Dear colleague,

A sphere of radius $a$ and density $\rho_p$, released at rest in a dilute gas, falls through a height $H$ almost as it would in vacuum when the pressure lies well below
\begin{equation}\label{eq:pc}
p_c=\frac{\pi a\rho_p}{2\,(1+\pi s/8)}\sqrt{\frac{g\,kT}{2\pi m H}} .
\end{equation}
Here $g$ is the acceleration of gravity, $k$ is Boltzmann's constant, $T$ is the temperature, $m$ is the mass of a gas molecule, and $s$ is the fraction of molecules that leave the surface diffusely. I will obtain this pressure for you from a gas with just two molecular velocities, in which the whole fall can be solved in closed form. I will then compare that model with a Maxwell gas and work out what ``well below'' means in pascals for your particle in nitrogen.

My premises are these. The gas is uniform, with number density $n$ and no mean flow, and I define $p=nkT$. Its mean free path is much longer than $a$, so that molecules reach the sphere with the velocities of the undisturbed gas. The sphere does not rotate, its mass $M=4\pi a^3\rho_p/3$ is much larger than $m$, and its surface is at the temperature $T$. The fraction $s$ of the incident molecules is re-emitted as if it effused from a Maxwell gas at $T$ that moves with the surface, and the rest are reflected specularly. The trajectory I calculate is the one produced by two forces, the weight and the mean force of the molecular impacts. The position $z$ and the velocity $v$ count positive downward, with $z=v=0$ at $t=0$.

\medskip\noindent\textbf{The force of one stream.}
Take a stream of density $n_b$ whose molecules all have the velocity $\mathbf w$ relative to the sphere. They strike it at the rate $n_b\pi a^2|\mathbf w|$. Let $\mu$ be the cosine of the angle between $-\mathbf w$ and the outward normal at the point of impact. The impacts are spread uniformly over the projected disc, so $\mu$ has the distribution $2\mu\,d\mu$ on $0\le\mu\le1$, which gives $\langle\mu\rangle=2/3$ and $\langle\mu^2\rangle=1/2$. By symmetry the mean force lies along $\mathbf w$.

A specularly reflected molecule delivers the momentum $2m|\mathbf w|\mu^2$ in that direction, or $m|\mathbf w|$ on average. A diffusely scattered molecule first delivers its whole momentum $m|\mathbf w|$ and then leaves along the normal with the mean velocity component
\begin{equation}\label{eq:uw}
u_w=\frac{\int_0^\infty q^2e^{-mq^2/2kT}\,dq}{\int_0^\infty q\,e^{-mq^2/2kT}\,dq}
=\sqrt{\frac{\pi kT}{2m}} .
\end{equation}
Its recoil adds $mu_w\langle\mu\rangle=2mu_w/3$ along $\mathbf w$. Weighting the two kinds of collision with $1-s$ and $s$, we have
\begin{equation}\label{eq:beam}
\mathbf F=\pi a^2n_b\,m\,\bigl(|\mathbf w|+\sigma\bigr)\,\mathbf w ,
\qquad \sigma=\tfrac23\,s\,u_w .
\end{equation}
The force of any gas that meets the premises is a sum of such terms.

\medskip\noindent\textbf{A gas with two velocities.}
We want a gas that exerts no force on a sphere at rest and a linear drag on a moving one. A single molecular velocity will not serve. By \eqref{eq:beam} it pushes on the resting sphere unless that velocity is zero, and if it is zero the drag contains a term in $v^2$. The smallest candidate is therefore a pair of streams, each of density $n/2$, one moving down and one moving up with the same speed $u$. Their velocities relative to the sphere are $u-v$ and $-(u+v)$. For $|v|<u$ the downward force is
\begin{align}
F&=\tfrac12\pi a^2nm\bigl[(u-v+\sigma)(u-v)-(u+v+\sigma)(u+v)\bigr]\nonumber\\
 &=-\pi a^2nm\,(2u+\sigma)\,v .\label{eq:two}
\end{align}
The terms in $v^2$ cancel between the streams, so the drag is linear without any expansion in $v$. Since the drag opposes the motion, the speed during the fall cannot exceed the vacuum impact speed $v_0=\sqrt{2gH}$. The condition $v_0<u$ thus makes \eqref{eq:two} valid all the way down.

Writing $F=-Mv/\tau$ defines the relaxation time of the velocity,
\begin{equation}\label{eq:tau}
\tau=\frac{4a\rho_p\,kT}{3\,p\,m\,(2u+\sigma)} .
\end{equation}
The equation of motion $\dot v=g-v/\tau$ has the solution
\begin{equation}\label{eq:traj}
v=g\tau\bigl(1-e^{-t/\tau}\bigr),\qquad
z=g\tau^2\Bigl(\frac t\tau-1+e^{-t/\tau}\Bigr).
\end{equation}
The speed approaches the terminal value $g\tau$ over a distance whose scale is $g\tau^2$. I define the crossover pressure by setting this length equal to the fall height, $g\tau^2=H$. For the two-velocity gas this gives
\begin{equation}\label{eq:pc2}
p_c^{(2)}=\frac{4a\rho_p\,kT}{3m\,(2u+\sigma)}\sqrt{\frac gH} .
\end{equation}

\medskip\noindent\textbf{The fall in closed form.}
Let $x=p/p_c^{(2)}$. Because $\tau$ is inversely proportional to $p$, we have $\tau=\sqrt{H/g}\,/x$ and $H/(g\tau^2)=x^2$. The sphere lands at a time $t_f=\theta\tau$, and by \eqref{eq:traj} the number $\theta$ obeys
\begin{equation}\label{eq:theta}
\theta-1+e^{-\theta}=x^2 .
\end{equation}
Put $\theta=1+x^2+W$. Then \eqref{eq:theta} says that $W=-e^{-\theta}$, or $We^W=-e^{-1-x^2}$. Since $\theta$ is positive, $W$ lies between $-1$ and $0$, which selects the principal branch $W_0$ of the Lambert function. In terms of the vacuum fall time $t_0=\sqrt{2H/g}$ and the vacuum impact speed $v_0$, the fall time and the impact speed $v_f$ are
\begin{equation}\label{eq:sol}
\frac{t_f}{t_0}=\frac{1+x^2+W}{\sqrt2\,x},\qquad
\frac{v_f}{v_0}=\frac{1+W}{\sqrt2\,x},\qquad
W=W_0\bigl(-e^{-1-x^2}\bigr).
\end{equation}
Particle, gas and chamber enter these two ratios through $x$ alone.

For low pressure, set $y=\sqrt2\,x$ and expand \eqref{eq:theta} as $\theta^2/2-\theta^3/6+\theta^4/24-\dots=y^2/2$. Matching powers gives $\theta=y+y^2/6+y^3/36+\dots$. With $t_f/t_0=\theta/y$ and $v_f/v_0=(\theta-x^2)/y$ it follows that
\begin{equation}\label{eq:low}
\begin{aligned}
\frac{t_f}{t_0}&=1+\frac{\sqrt2}{6}\,x+\frac{x^2}{18}+O(x^3),\\
\frac{v_f}{v_0}&=1-\frac{\sqrt2}{3}\,x+\frac{x^2}{18}+O(x^3).
\end{aligned}
\end{equation}
This is the sense in which the fall becomes ballistic: both departures from free fall vanish in proportion to the pressure. To first order the fractional loss of impact speed is twice the fractional delay.

For high pressure, note that $\theta>x^2$ and hence $|W|<e^{-x^2}$. The solution \eqref{eq:sol} can be written as $t_f=H/(g\tau)+\tau(1+W)$ and $v_f=g\tau(1+W)$. For $x\gg1$ the sphere therefore lands at its terminal speed, and the leading term of the fall time, $H/(g\tau)$, grows in proportion to $p$.

At $x=1$ the gas has already changed the fall appreciably. There \eqref{eq:sol} gives $t_f/t_0=1.302$ and $v_f/v_0=0.595$, so the sphere arrives with 35.4 percent of the kinetic energy that it would have in vacuum.

The fall time and the impact speed stay close to their vacuum values for $x\ll1$ and bend away from them around $x=1$, until the first grows in proportion to $x$ and the second falls as $1/x$. The figure shows the two ratios \eqref{eq:sol} against $x$ on logarithmic axes. They contain no other parameter, so the same pair of curves serves for every particle, gas and chamber that the model covers.

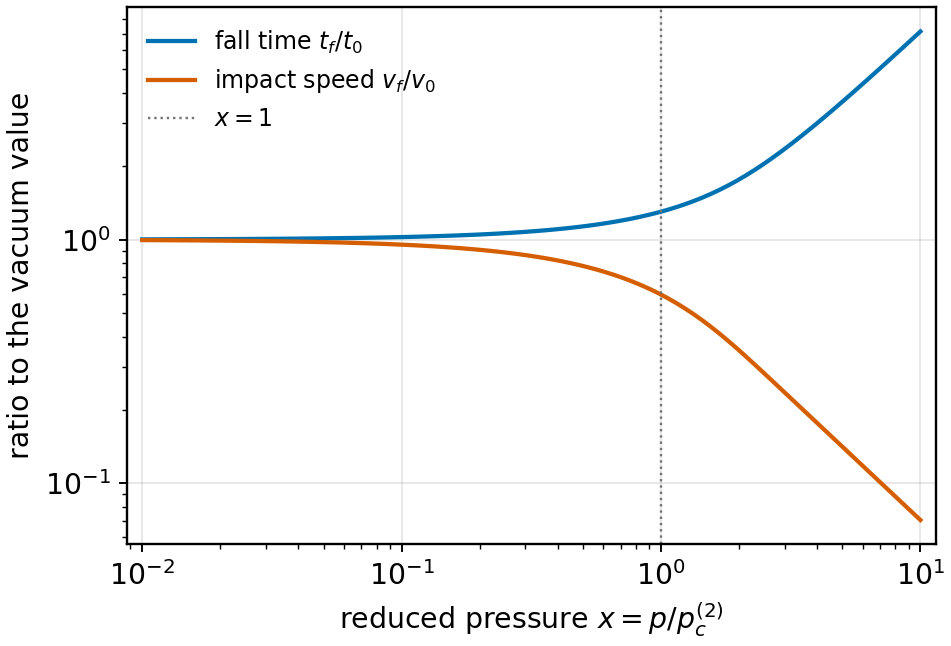

\medskip\noindent\textbf{Comparison with the Maxwell gas.}
Now replace the two streams by a Maxwell distribution at the temperature $T$. Let $c$ be the speed of a molecule and $\xi$ the cosine of the angle between its velocity and the downward vertical. Then $w_z=c\xi-v$ and $|\mathbf w|^2=c^2+v^2-2cv\xi$. Summing \eqref{eq:beam} over all molecules gives, for $v>0$,
\begin{equation}\label{eq:maxwell}
\begin{aligned}
F&=-\pi a^2nm\bigl[\langle G(c,v)\rangle+\sigma v\bigr],\\
G(c,v)&=\frac12\int_{-1}^{1}(v-c\xi)\sqrt{c^2+v^2-2cv\xi}\;d\xi ,
\end{aligned}
\end{equation}
where the brackets now denote the average over speeds. The recoil term $\sigma v$ is the same as in the model, because it involves nothing but the mean relative velocity.

The integrand of $G$ equals $\tfrac13\,\partial|\mathbf w|^3/\partial v$, and the average of $|\mathbf w|^3$ over directions is $[(c+v)^5-|c-v|^5]/(10cv)$. Differentiating, we find
\begin{equation}\label{eq:G}
G=\frac43\,cv+\frac{4v^3}{15c}-\Theta(v-c)\,\frac{(v-c)^4(4v+c)}{15\,c\,v^2},
\end{equation}
with $\Theta$ the unit step function. The first term is linear in $v$, and its average contains the mean speed $\bar c=\sqrt{8kT/\pi m}$. By \eqref{eq:uw} we have $u_w=\pi\bar c/4$, so that $\sigma=\pi s\bar c/6$. The linear part of the force is then Epstein's drag,
\begin{equation}\label{eq:epstein}
F_E=-\frac{4\pi}{3}\,\delta\,a^2nm\,\bar c\,v,\qquad \delta=1+\frac{\pi s}{8},
\end{equation}
and its relaxation time is
\begin{equation}\label{eq:tauE}
\tau=\frac{a\rho_p}{\delta\,nm\bar c}=\frac{a\rho_p}{\delta\,p}\sqrt{\frac{\pi kT}{8m}} .
\end{equation}
Setting $g\tau^2=H$ gives $p_c=(a\rho_p/\delta)\sqrt{\pi gkT/(8mH)}$, which is \eqref{eq:pc}.

The forces \eqref{eq:two} and \eqref{eq:epstein} differ in one place: the model has $2u$ where the Maxwell gas has $4\bar c/3$. With the choice
\begin{equation}\label{eq:match}
u=\tfrac23\,\bar c
\end{equation}
they coincide for every $s$, and $p_c^{(2)}=p_c$. You could instead fix $u$ without reference to the drag, by requiring that the two streams carry the momentum flux $nmu^2=p$ across a horizontal plane. Then $u=\sqrt{kT/m}$, and
\begin{equation}\label{eq:ratio}
\frac{p_c^{(2)}}{p_c}=\frac{4\bar c/3+\sigma}{2\sqrt{kT/m}+\sigma} .
\end{equation}
All the speeds in this ratio scale as $\sqrt{kT/m}$, so it depends on $s$ alone. It is 1.064 for $s=0$ and 1.045 for $s=1$. Two velocities thus give the full dependence on $a$, $\rho_p$, $T$, $m$, $g$ and $H$, and the Maxwell distribution supplies the numerical factor. From here on I use \eqref{eq:match}, so that $x=p/p_c$.

The nonlinear part of the Maxwell drag can be bounded from \eqref{eq:G}. For $c<v$ put $r=c/v$; the subtracted term is then $(v^3/15c)(1-r)^4(4+r)$. The factor $(1-r)^4(4+r)$ has the derivative $-5(1-r)^3(3+r)$, so it falls from $4$ to $0$ as $r$ goes from $0$ to $1$. Hence at every molecular speed $G$ exceeds $4cv/3$ by an amount between $0$ and $4v^3/(15c)$. The Maxwell average $\langle1/c\rangle=4/(\pi\bar c)$ and the limit $v^2\le2gH$ then give
\begin{equation}\label{eq:bound}
1\le\frac{F}{F_E}\le1+\frac{mv^2}{10\,\delta\,kT}\le1+\varepsilon,
\qquad \varepsilon=\frac{mgH}{5\,\delta\,kT} .
\end{equation}
Throughout the fall, the drag of the Maxwell gas at the pressure $p$ lies between the drags of the model at $p$ and at $(1+\varepsilon)p$. By the comparison theorem for first-order differential equations, the velocity at each instant lies between the two corresponding model velocities. The fall time in the Maxwell gas is therefore bracketed by the values that \eqref{eq:sol} gives at $x$ and at $(1+\varepsilon)x$.

\medskip\noindent\textbf{Numbers for your chamber.}
Take a sphere of diameter 1~$\mu$m falling through $H=0.3$~m, with $g=9.81$~m/s$^2$, in nitrogen of molecular mass 28~amu at $T=300$~K. To represent your silica particle I assume a density of 2000~kg/m$^3$, and I assume diffuse scattering, $s=1$. The results that follow belong to this model sphere.

The mean molecular speed is $\bar c=476$~m/s, the stream speed is $u=318$~m/s, and the recoil term is $\sigma=249$~m/s. In vacuum the fall takes $t_0=0.247$~s and ends at $v_0=2.43$~m/s, so the condition $v_0<u$ is met. Equation \eqref{eq:pc} gives
\begin{equation}\label{eq:number}
p_c=0.768\ \mathrm{Pa},
\end{equation}
and at this pressure $\tau=\sqrt{H/g}=0.175$~s. Specular scattering, $s=0$, would raise $p_c$ to 1.07~Pa, and every other $s$ gives a value between these two. The width $\varepsilon$ of the bracket in \eqref{eq:bound} is 4.7 parts per million. The closed form \eqref{eq:sol} gives the following falls.

\begin{center}
\begin{tabular}{cccccc}
\hline
$p/p_c$ & $p$ (Pa) & $t_f$ (s) & $t_f/t_0$ & $v_f$ (m/s) & $v_f/v_0$\\
\hline
0.01 & 0.0077 & 0.248 & 1.002 & 2.415 & 0.995\\
0.1 & 0.0768 & 0.253 & 1.024 & 2.313 & 0.953\\
1 & 0.768 & 0.322 & 1.302 & 1.443 & 0.595\\
3 & 2.30 & 0.583 & 2.357 & 0.572 & 0.236\\
10 & 7.68 & 1.766 & 7.142 & 0.172 & 0.071\\
\hline
\end{tabular}
\end{center}

To check the premise on the mean free path, I treat the molecules as hard spheres with an assumed diameter $d=0.4$~nm, for which $\lambda=kT/(\sqrt2\,\pi d^2p)$. At the highest pressure in the table this is 0.76~mm, more than a thousand particle radii, and at the lower pressures it is longer still.

You can now turn ``well below'' into a specification. Suppose you accept a fractional delay $t_f/t_0-1$ of at most $\eta=0.01$. The first-order term of \eqref{eq:low} puts the limit at $x\approx3\sqrt2\,\eta=0.0424$. Solving \eqref{eq:sol} gives $x=0.0420$, so the pressure has to stay below 0.0323~Pa. Since $p_c$ is proportional to $a\rho_p/\sqrt H$, this limit falls tenfold for a sphere ten times smaller, and it halves for a drop four times higher.

You can also determine $p_c$ without knowing $a$, $\rho_p$ or $s$. Integrating $\dot v=g-v/\tau$ over the fall gives $v_f=gt_f-H/\tau$. Together with $\tau=(p_c/p)\sqrt{H/g}$ this yields
\begin{equation}\label{eq:invert}
p_c=\frac{p\,\sqrt{gH}}{g\,t_f-v_f} .
\end{equation}
Under the premises above, the fall time and impact speed of one drop at a known pressure therefore fix $p_c$ for your particle, and \eqref{eq:sol} then predicts its fall at the other pressures.